\section{The hydrogen threshold for nitride growth from a trichloride}

\subsection*{Problem}

A stream of GaCl$_3$, NH$_3$, H$_2$ and N$_2$ flows through a reactor held at $1000\,^{\circ}\mathrm{C}$ ($T=1273.15\,\mathrm{K}$) and at the total pressure $P=100\,\mathrm{kPa}$. The total molar flow of the feed is $\dot n=0.004\,\mathrm{mol/s}$. The feed pressure of a gas is defined as its mole fraction in the unreacted feed multiplied by $P$. Feed pressures are written with a capital $P$, and partial pressures in the reacted gas with a lower-case $p$. The feed pressures of GaCl$_3$, NH$_3$ and H$_2$ are, in this order,
\begin{equation}
P_0=100\,\mathrm{Pa},\qquad P_{\mathrm A}=15\,\mathrm{kPa},\qquad P_{\mathrm H}=8\,\mathrm{kPa}.
\end{equation}
Nitrogen makes up the rest, and its share is adjusted to keep $P$ fixed whenever another feed pressure is changed. No HCl is added except in part (e).

Treat the reactor with the following model.
\begin{enumerate}
\item The gas is an ideal mixture of GaCl$_3$, GaCl, HCl, NH$_3$, H$_2$ and N$_2$. Nitrogen is inert, and ammonia does not decompose into its elements. The one condensed phase is pure GaN, of unit activity.
\item The solid forms or dissolves by the reaction
\begin{equation}
\mathrm{GaCl}+\mathrm{NH_3}\rightleftharpoons\mathrm{GaN(s)}+\mathrm{HCl}+\mathrm{H_2},
\label{eq:R1}
\end{equation}
with equilibrium constant $K_1$. The two chlorides are connected by the gas reaction
\begin{equation}
\mathrm{GaCl_3}+\mathrm{H_2}\rightleftharpoons\mathrm{GaCl}+2\,\mathrm{HCl},
\label{eq:R2}
\end{equation}
with equilibrium constant $K_2$. Reaction \eqref{eq:R2} reaches equilibrium before the gas meets the substrate and stays in equilibrium afterwards.
\item For the standard pressure $p^\circ=100\,\mathrm{kPa}$, the constants at the reactor temperature have the assumed values $K_1=4$ and $K_2=10$. A second assumed value, $K_2=0.0001$, serves for comparison where it is named. These are round model parameters, so the numerical results belong to the model and are not data on GaN.
\item Except in part (d), H$_2$ and NH$_3$ are in excess over the trichloride: $P_0\ll P_{\mathrm H}$ and $P_0\ll P_{\mathrm A}$.
\end{enumerate}

\begin{enumerate}
\item[(a)] Find the composition of the gas before any solid has formed.
\item[(b)] Find the saturation ratio of this gas with respect to GaN, and the hydrogen pressure above which GaN cannot deposit. How does this threshold depend on $P_0$ and $K_2$? How much ammonia is needed if all the nitrogen is replaced by hydrogen?
\item[(c)] Find the fraction of the gallium that is deposited when the gas comes to equilibrium with the solid, and the corresponding rate of deposition. Repeat for $P_{\mathrm H}=50\,\mathrm{kPa}$. At the original hydrogen pressure, compare the feeds $P_0=10$, $100$ and $1000\,\mathrm{Pa}$ for both values of $K_2$.
\item[(d)] Drop the premise of excess and find how far the threshold moves.
\item[(e)] Find the threshold when HCl is added at the feed pressure $P_{\mathrm C}=100\,\mathrm{Pa}$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Driving force and material balances}

The chemical potential of an ideal gas $i$ is $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, where $R$ is the molar gas constant, and that of the solid is taken at its standard value. Each equilibrium constant is defined through the standard Gibbs energy of its reaction by $K=\exp(-\Delta G^\circ/RT)$ and is a pure number. Subtracting the chemical potentials of the reactants of \eqref{eq:R1} from those of its products gives the Gibbs energy change per mole of GaN formed,
\begin{equation}
\Delta G_1=-RT\ln K_1+RT\ln\frac{p_{\mathrm{HCl}}\,p_{\mathrm{H_2}}}{p_{\mathrm{GaCl}}\,p_{\mathrm{NH_3}}}=-RT\ln S .
\label{eq:dG}
\end{equation}
The last equality defines the saturation ratio
\begin{equation}
S=K_1\,\frac{p_{\mathrm{GaCl}}\,p_{\mathrm{NH_3}}}{p_{\mathrm{HCl}}\,p_{\mathrm{H_2}}} .
\label{eq:S}
\end{equation}
The standard pressure has cancelled because \eqref{eq:R1} has two gas molecules on each side. Reaction \eqref{eq:R2} makes three gas molecules from two, so its law of mass action keeps one factor $p^\circ$:
\begin{equation}
K_2=\frac{p_{\mathrm{GaCl}}\,p_{\mathrm{HCl}}^{2}}{p_{\mathrm{GaCl_3}}\,p_{\mathrm{H_2}}\,p^\circ} .
\label{eq:K2}
\end{equation}

When a small amount of GaN forms, reaction \eqref{eq:R2} shifts to stay in equilibrium. Its own reaction Gibbs energy is zero, so the shift adds nothing to the first-order change in the Gibbs energy of the system, which is $\Delta G_1$ per mole of solid. By the second law, a spontaneous change at fixed $T$ and $P$ lowers the Gibbs energy. Hence GaN can deposit only if $S>1$, and GaN already present can be etched only if $S<1$.

Apart from the inert nitrogen there are six species, the solid included. Their amounts obey four independent element balances, for Ga, Cl, N and H, which leaves two independent reactions. The extents of \eqref{eq:R1} and \eqref{eq:R2} therefore fix the composition. Per mole of GaCl$_3$ fed, let $\alpha$ moles be reduced by \eqref{eq:R2} and let $y$ moles of GaN be formed by \eqref{eq:R1}. A negative $y$ means that solid is consumed. Reaction \eqref{eq:R1} leaves the amount of gas unchanged, while \eqref{eq:R2} adds one mole of gas for each mole reduced. One mole of feed thus becomes
\begin{equation}
D=1+\frac{\alpha P_0}{P}
\end{equation}
moles of gas. Each partial pressure is $P$ times a mole fraction, so that
\begin{equation}
p_{\mathrm{GaCl_3}}=\frac{(1-\alpha)P_0}{D},\qquad
p_{\mathrm{GaCl}}=\frac{(\alpha-y)P_0}{D},\qquad
p_{\mathrm{HCl}}=\frac{(2\alpha+y)P_0}{D},
\label{eq:chlorides}
\end{equation}
and
\begin{equation}
p_{\mathrm{NH_3}}=\frac{P_{\mathrm A}-yP_0}{D},\qquad
p_{\mathrm{H_2}}=\frac{P_{\mathrm H}-(\alpha-y)P_0}{D}.
\label{eq:majors}
\end{equation}
The premise of excess is used by dropping the terms in $P_0$ beside $P_{\mathrm A}$, $P_{\mathrm H}$ and $P$:
\begin{equation}
D=1,\qquad p_{\mathrm{NH_3}}=P_{\mathrm A},\qquad p_{\mathrm{H_2}}=P_{\mathrm H}.
\label{eq:excess}
\end{equation}

\subsubsection*{(a) The gas before deposition}

Put $y=0$ and call the degree of reduction in this state $\alpha_0$. Equation \eqref{eq:chlorides} gives
\begin{equation}
p_{\mathrm{HCl}}=2\,p_{\mathrm{GaCl}},
\label{eq:ratio}
\end{equation}
whatever the value of $\alpha_0$: reaction \eqref{eq:R2} is so far the sole source of both gases, and it makes two molecules of HCl with each molecule of GaCl. Inserting \eqref{eq:chlorides} and \eqref{eq:excess} into \eqref{eq:K2} gives
\begin{equation}
K_2=\frac{\alpha_0P_0\,(2\alpha_0P_0)^2}{(1-\alpha_0)P_0\,P_{\mathrm H}\,p^\circ},
\end{equation}
or
\begin{equation}
\frac{\alpha_0^3}{1-\alpha_0}=\Lambda,\qquad
\Lambda\equiv\frac{K_2P_{\mathrm H}\,p^\circ}{4P_0^2}.
\label{eq:alpha0}
\end{equation}
The left side rises monotonically from zero to infinity as $\alpha_0$ goes from 0 to 1. There is therefore one root in this interval, and it increases with $\Lambda$. With the data,
\begin{equation}
\Lambda=\frac{10\times 8\,\mathrm{kPa}\times 100\,\mathrm{kPa}}{4\,(0.100\,\mathrm{kPa})^2}=2.00 \times 10^{5},
\end{equation}
and the root has $1-\alpha_0=5.00 \times 10^{-6}$. The partial pressures of the chlorine-bearing gases are
\begin{equation}
p_{\mathrm{GaCl_3}}=5.00 \times 10^{-4}\,\mathrm{Pa},\qquad
p_{\mathrm{GaCl}}=100\,\mathrm{Pa},\qquad
p_{\mathrm{HCl}}=200\,\mathrm{Pa}.
\end{equation}
In this model the trichloride is almost completely reduced before it reaches the substrate.

\subsubsection*{(b) Saturation ratio and threshold}

The saturation ratio \eqref{eq:S} contains GaCl and HCl through the quotient of their pressures, and \eqref{eq:ratio} fixes that quotient at $1/2$. The saturation ratio $S_0$ of the gas before deposition is therefore
\begin{equation}
S_0=\frac{K_1\,p_{\mathrm{NH_3}}}{2\,p_{\mathrm{H_2}}}=\frac{K_1P_{\mathrm A}}{2P_{\mathrm H}},
\label{eq:S0}
\end{equation}
where the second form uses \eqref{eq:excess}. The condition $S_0>1$ for deposition becomes
\begin{equation}
\boxed{\,P_{\mathrm H}<P_{\mathrm H}^{*}=\tfrac12K_1P_{\mathrm A}\,}
\label{eq:threshold}
\end{equation}
and $S_0=P_{\mathrm H}^{*}/P_{\mathrm H}$. The feed pressure $P_0$ and the constant $K_2$ enter the composition through $\alpha_0$ and the product $\alpha_0P_0$, both of which are absent from \eqref{eq:S0}. The threshold is thus independent of $P_0$ and of $K_2$. A richer feed raises the pressure of the reactant GaCl and that of the product HCl by the same factor, so it cannot make an undersaturated gas supersaturated.

Numerically,
\begin{equation}
P_{\mathrm H}^{*}=\tfrac12\times 4\times 15\,\mathrm{kPa}=30\,\mathrm{kPa},\qquad
S_0=\frac{30\,\mathrm{kPa}}{8\,\mathrm{kPa}}=3.75.
\end{equation}
With $RT=10.59\,\mathrm{kJ/mol}$, equation \eqref{eq:dG} gives $\Delta G_1=-14.0\,\mathrm{kJ/mol}$. The given feed is supersaturated.

Formation of the solid directly from the trichloride is subject to the same threshold. The reaction
\begin{equation}
\mathrm{GaCl_3}+\mathrm{NH_3}\rightleftharpoons\mathrm{GaN(s)}+3\,\mathrm{HCl}
\end{equation}
is the sum of \eqref{eq:R1} and \eqref{eq:R2}, so its equilibrium constant is $K_1K_2$ and its saturation ratio is
\begin{equation}
S'=K_1K_2\,\frac{p_{\mathrm{GaCl_3}}\,p_{\mathrm{NH_3}}\,p^\circ}{p_{\mathrm{HCl}}^{3}} .
\label{eq:Sdirect}
\end{equation}
By \eqref{eq:K2}, $K_2\,p_{\mathrm{GaCl_3}}\,p^\circ=p_{\mathrm{GaCl}}\,p_{\mathrm{HCl}}^2/p_{\mathrm{H_2}}$, and substitution shows that $S'=S$. As long as the two chlorides are in equilibrium with each other, the driving force is the same whichever of them delivers the gallium to the surface.

If hydrogen replaces all the nitrogen, then $P_{\mathrm H}=P-P_{\mathrm A}-P_0$. Condition \eqref{eq:threshold} turns into a lower limit on the ammonia feed,
\begin{equation}
P_{\mathrm A}>\frac{2\,(P-P_0)}{K_1+2}=\frac{2\times 99.9\,\mathrm{kPa}}{4+2}=33.3\,\mathrm{kPa}.
\end{equation}
The given $15\,\mathrm{kPa}$ of ammonia is below this limit, so it would not support deposition in a carrier of pure hydrogen.

\subsubsection*{(c) Equilibrium yield}

Now let the gas react with the solid until $S=1$, and call the degree of reduction in this final state $\alpha_{\mathrm e}$. Equations \eqref{eq:S}, \eqref{eq:chlorides} and \eqref{eq:excess} give
\begin{equation}
\frac{p_{\mathrm{HCl}}}{p_{\mathrm{GaCl}}}=\frac{2\alpha_{\mathrm e}+y}{\alpha_{\mathrm e}-y}=\frac{K_1P_{\mathrm A}}{P_{\mathrm H}}=2S_0 .
\end{equation}
This is linear in $y$, with the solution
\begin{equation}
y=\frac{2\,(S_0-1)}{2S_0+1}\,\alpha_{\mathrm e}.
\label{eq:yield}
\end{equation}
The pressures of the monochloride and of HCl follow from \eqref{eq:chlorides}:
\begin{equation}
p_{\mathrm{GaCl}}=\frac{3\,\alpha_{\mathrm e}P_0}{2S_0+1},\qquad
p_{\mathrm{HCl}}=\frac{6S_0\,\alpha_{\mathrm e}P_0}{2S_0+1}.
\label{eq:final}
\end{equation}
Putting these and $p_{\mathrm{GaCl_3}}=(1-\alpha_{\mathrm e})P_0$ into \eqref{eq:K2}, and using the definition of $\Lambda$, we obtain
\begin{equation}
\frac{\alpha_{\mathrm e}^3}{1-\alpha_{\mathrm e}}=\frac{(2S_0+1)^3}{27S_0^2}\,\Lambda .
\label{eq:alphae}
\end{equation}
This has the form of \eqref{eq:alpha0} and likewise has one root between 0 and 1. Since $\alpha_{\mathrm e}$ is positive, \eqref{eq:yield} shows that $y$ has the sign of $S_0-1$. The final equilibrium thus contains newly formed solid precisely when \eqref{eq:threshold} holds. Raising $P_0$ or lowering $K_2$ decreases $\Lambda$, and with it $\alpha_{\mathrm e}$ and $|y|$, but leaves the sign of $y$ unchanged.

For the given feed the right side of \eqref{eq:alphae} is $3.23 \times 10^{5}$, which gives $1-\alpha_{\mathrm e}=3.09 \times 10^{-6}$ and
\begin{equation}
y=\frac{2\,(3.75-1)}{2\times 3.75+1}\,\alpha_{\mathrm e}=0.647.
\end{equation}
By \eqref{eq:final} the gas leaves with $p_{\mathrm{GaCl}}=35.3\,\mathrm{Pa}$ and $p_{\mathrm{HCl}}=264.7\,\mathrm{Pa}$. Their sum, together with the chlorine in the remaining trichloride, accounts for the $3P_0=300\,\mathrm{Pa}$ of chlorine fed. The molar flow of GaCl$_3$ into the reactor is $\dot nP_0/P$. If the whole stream reaches equilibrium with the solid, GaN deposits at the rate
\begin{equation}
\dot n_{\mathrm{GaN}}=y\,\frac{P_0}{P}\,\dot n
=0.647\times\frac{0.100\,\mathrm{kPa}}{100\,\mathrm{kPa}}\times 0.004\,\mathrm{mol/s}
=2.59 \times 10^{-6}\,\mathrm{mol/s}.
\end{equation}

At $P_{\mathrm H}=50\,\mathrm{kPa}$ the hydrogen pressure exceeds the threshold. Here $S_0=0.600$ and $\Delta G_1=+5.41\,\mathrm{kJ/mol}$, and \eqref{eq:alphae} and \eqref{eq:yield} give $y=-0.364$. If the reactor contains no GaN, none forms. If it contains enough GaN for the stream to reach equilibrium with it, the solid is etched at the rate $1.45 \times 10^{-6}\,\mathrm{mol/s}$, although the feed carries both gallium and ammonia.

Table~\ref{tab:feeds} compares the three feeds at the original hydrogen pressure. With the smaller $K_2$, the share of the gallium that remains as trichloride grows substantially with the feed, and the yield falls. The saturation ratio is the same in all six rows.

Compared with the almost fully reduced gas at $K_2=10$ and $P_0=100\,\mathrm{Pa}$, the feeds $P_0=100$ and $1000\,\mathrm{Pa}$ at $K_2=0.0001$ give a smaller $|y|$ but the same threshold. The figure shows the yield \eqref{eq:yield} of these three cases against $P_{\mathrm H}$, with $P_{\mathrm A}=15\,\mathrm{kPa}$ and $K_1=4$ held fixed. All three curves cross zero at $P_{\mathrm H}^{*}=30\,\mathrm{kPa}$: below this pressure GaN deposits, and above it any GaN present is etched.

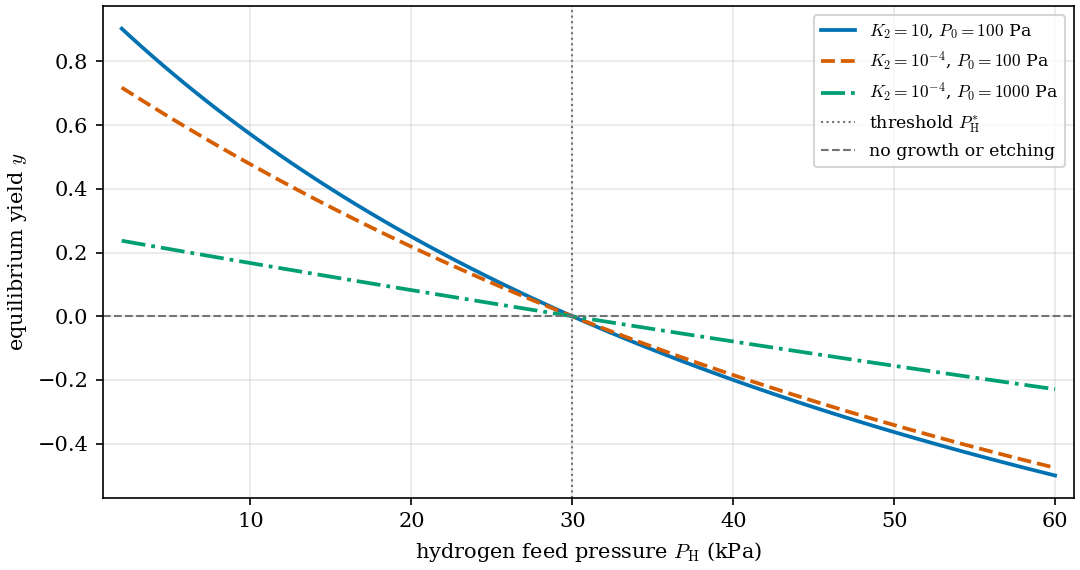

\begin{table}[ht]
\centering
\caption{The model gas at $P_{\mathrm H}=8\,\mathrm{kPa}$ and $P_{\mathrm A}=15\,\mathrm{kPa}$. The partial pressures are those before deposition, from \eqref{eq:alpha0}. The ratio $S_0$ is evaluated from them with \eqref{eq:Sdirect}, and $y$ is the equilibrium yield \eqref{eq:yield}.}
\label{tab:feeds}
\begin{tabular}{cccccc}
\hline
$K_2$ & $P_0$ (Pa) & $p_{\mathrm{GaCl_3}}$ (Pa) & $p_{\mathrm{HCl}}$ (Pa) & $S_0$ & $y$\\
\hline
$10$ & $10$ & $5.00 \times 10^{-7}$ & $20.0$ & $3.75$ & $0.647$\\
$10$ & $100$ & $5.00 \times 10^{-4}$ & $200$ & $3.75$ & $0.647$\\
$10$ & $1000$ & $0.499$ & $1999$ & $3.75$ & $0.647$\\
$0.0001$ & $10$ & $0.0493$ & $19.9$ & $3.75$ & $0.645$\\
$0.0001$ & $100$ & $22.9$ & $154$ & $3.75$ & $0.534$\\
$0.0001$ & $1000$ & $753$ & $494$ & $3.75$ & $0.184$\\
\hline
\end{tabular}
\end{table}

\subsubsection*{(d) The threshold without the premise of excess}

Relation \eqref{eq:ratio} and the first form of \eqref{eq:S0} were obtained without \eqref{eq:excess}. In terms of the partial pressures of the reacted gas, the condition $p_{\mathrm{H_2}}<K_1p_{\mathrm{NH_3}}/2$ therefore stands as it is. What changes is its translation into feed pressures, because the reduction of the trichloride consumes hydrogen. Inserting \eqref{eq:majors} with $y=0$, we find that $D$ cancels and
\begin{equation}
S_0=\frac{K_1P_{\mathrm A}}{2Q}=\frac{P_{\mathrm H}^{*}}{Q},\qquad Q\equiv P_{\mathrm H}-\alpha_0P_0 .
\end{equation}
The gas is supersaturated when $Q<P_{\mathrm H}^{*}$. With the full balances, the law of mass action \eqref{eq:K2} reads
\begin{equation}
\frac{\alpha_0^3}{(1-\alpha_0)(1+\alpha_0P_0/P)}=\frac{K_2\,Q\,p^\circ}{4P_0^2}.
\label{eq:full}
\end{equation}
The left side is the product of $\alpha_0^2/(1-\alpha_0)$ and $\alpha_0/(1+\alpha_0P_0/P)$, both positive and increasing between 0 and 1. Hence $\alpha_0$ increases with $Q$, and so does $P_{\mathrm H}=Q+\alpha_0P_0$. The condition on $Q$ is then equivalent to
\begin{equation}
P_{\mathrm H}<P_{\mathrm H}^{\mathrm{full}}=\tfrac12K_1P_{\mathrm A}+\alpha^{*}P_0 ,
\label{eq:fullthreshold}
\end{equation}
where $\alpha^{*}$ is the root of \eqref{eq:full} for $Q=P_{\mathrm H}^{*}$. Because $0<\alpha^{*}<1$, the relative shift of the threshold is bounded, for any $K_2$, by
\begin{equation}
0<\frac{P_{\mathrm H}^{\mathrm{full}}-P_{\mathrm H}^{*}}{P_{\mathrm H}^{*}}<\frac{2P_0}{K_1P_{\mathrm A}} .
\label{eq:bound}
\end{equation}
For the given feed the bound is $0.33\,\%$, and the threshold is $P_{\mathrm H}^{\mathrm{full}}=30.10\,\mathrm{kPa}$. The values for the other feeds are listed in Table~\ref{tab:thresholds}.

\subsubsection*{(e) Added hydrogen chloride}

Return to the excess conditions \eqref{eq:excess}. With HCl in the feed, the gas before deposition has $p_{\mathrm{GaCl}}=\alpha_0P_0$ and $p_{\mathrm{HCl}}=2\alpha_0P_0+P_{\mathrm C}$, so their quotient is no longer fixed by stoichiometry. Equations \eqref{eq:S} and \eqref{eq:K2} become
\begin{equation}
S_0=\frac{K_1P_{\mathrm A}}{P_{\mathrm H}}\,\frac{\alpha_0P_0}{2\alpha_0P_0+P_{\mathrm C}},\qquad
\frac{\alpha_0\,(2\alpha_0P_0+P_{\mathrm C})^2}{1-\alpha_0}=K_2P_{\mathrm H}\,p^\circ .
\label{eq:acid}
\end{equation}
The second equation shows that $\alpha_0$ increases with $P_{\mathrm H}$. Using it to eliminate $P_{\mathrm H}$ from the first gives
\begin{equation}
S_0=\frac{K_1K_2\,p^\circ P_{\mathrm A}P_0\,(1-\alpha_0)}{(2\alpha_0P_0+P_{\mathrm C})^3},
\end{equation}
which decreases with $\alpha_0$ and vanishes at $\alpha_0=1$. There is thus a single threshold, provided that $P_{\mathrm C}^3<K_1K_2\,p^\circ P_{\mathrm A}P_0$; this inequality holds for all the feeds and constants considered here. The degree of reduction $\alpha_{\mathrm C}$ at the threshold is the root of
\begin{equation}
(2\alpha_{\mathrm C}P_0+P_{\mathrm C})^3=K_1K_2\,p^\circ P_{\mathrm A}P_0\,(1-\alpha_{\mathrm C}),
\end{equation}
and setting $S_0=1$ in the first of equations \eqref{eq:acid} gives the threshold itself:
\begin{equation}
P_{\mathrm H}^{\mathrm{HCl}}=\frac{P_{\mathrm H}^{*}}{1+P_{\mathrm C}/(2\alpha_{\mathrm C}P_0)} .
\label{eq:acidthreshold}
\end{equation}
It lies below $P_{\mathrm H}^{*}$, depends on $P_0$ and $K_2$, and returns to $P_{\mathrm H}^{*}$ as $P_{\mathrm C}\to0$. For the given feed, $1-\alpha_{\mathrm C}=4.5 \times 10^{-6}$ and
\begin{equation}
P_{\mathrm H}^{\mathrm{HCl}}=\frac{30\,\mathrm{kPa}}{1+(100\,\mathrm{Pa})/(200\,\mathrm{Pa})}=20.0\,\mathrm{kPa}.
\end{equation}

\begin{table}[ht]
\centering
\caption{Hydrogen thresholds of the model at $P_{\mathrm A}=15\,\mathrm{kPa}$: in the limit of excess \eqref{eq:threshold}, with the full balances \eqref{eq:fullthreshold}, and with $100\,\mathrm{Pa}$ of added HCl \eqref{eq:acidthreshold}.}
\label{tab:thresholds}
\begin{tabular}{ccccc}
\hline
$K_2$ & $P_0$ (Pa) & $P_{\mathrm H}^{*}$ (kPa) & $P_{\mathrm H}^{\mathrm{full}}$ (kPa) & $P_{\mathrm H}^{\mathrm{HCl}}$ (kPa)\\
\hline
$10$ & $10$ & $30.00$ & $30.01$ & $5.00$\\
$10$ & $100$ & $30.00$ & $30.10$ & $20.00$\\
$10$ & $1000$ & $30.00$ & $31.00$ & $28.57$\\
$0.0001$ & $10$ & $30.00$ & $30.01$ & $3.90$\\
$0.0001$ & $100$ & $30.00$ & $30.09$ & $17.94$\\
$0.0001$ & $1000$ & $30.00$ & $30.36$ & $25.95$\\
\hline
\end{tabular}
\end{table}

In the last column of Table~\ref{tab:thresholds}, the threshold for the leanest feed lies below the operating pressure $P_{\mathrm H}=8\,\mathrm{kPa}$, while those for the two richer feeds lie above it. With added HCl, the trichloride feed can therefore decide between growth and etching.

\subsubsection*{Result}

The derivation of \eqref{eq:threshold} used the stoichiometry of the two reactions and no other property of gallium. It therefore applies to any metal M under the same premises: an ideal gas in which the metal is present as MCl$_3$ and MCl in mutual equilibrium, a feed of MCl$_3$ without added HCl, undecomposed NH$_3$ and H$_2$ in excess, and pure MN as the condensed phase. The nitride then deposits only if $P_{\mathrm H}<K_1P_{\mathrm A}/2$, where $K_1$ belongs to $\mathrm{MCl}+\mathrm{NH_3}\rightleftharpoons\mathrm{MN}+\mathrm{HCl}+\mathrm{H_2}$, whatever the feed pressure of MCl$_3$. For the model of GaN growth at $1000\,^{\circ}\mathrm{C}$ the threshold is $30\,\mathrm{kPa}$ of hydrogen, and at $8\,\mathrm{kPa}$ the equilibrium yield is $64.7\,\%$ of the gallium fed.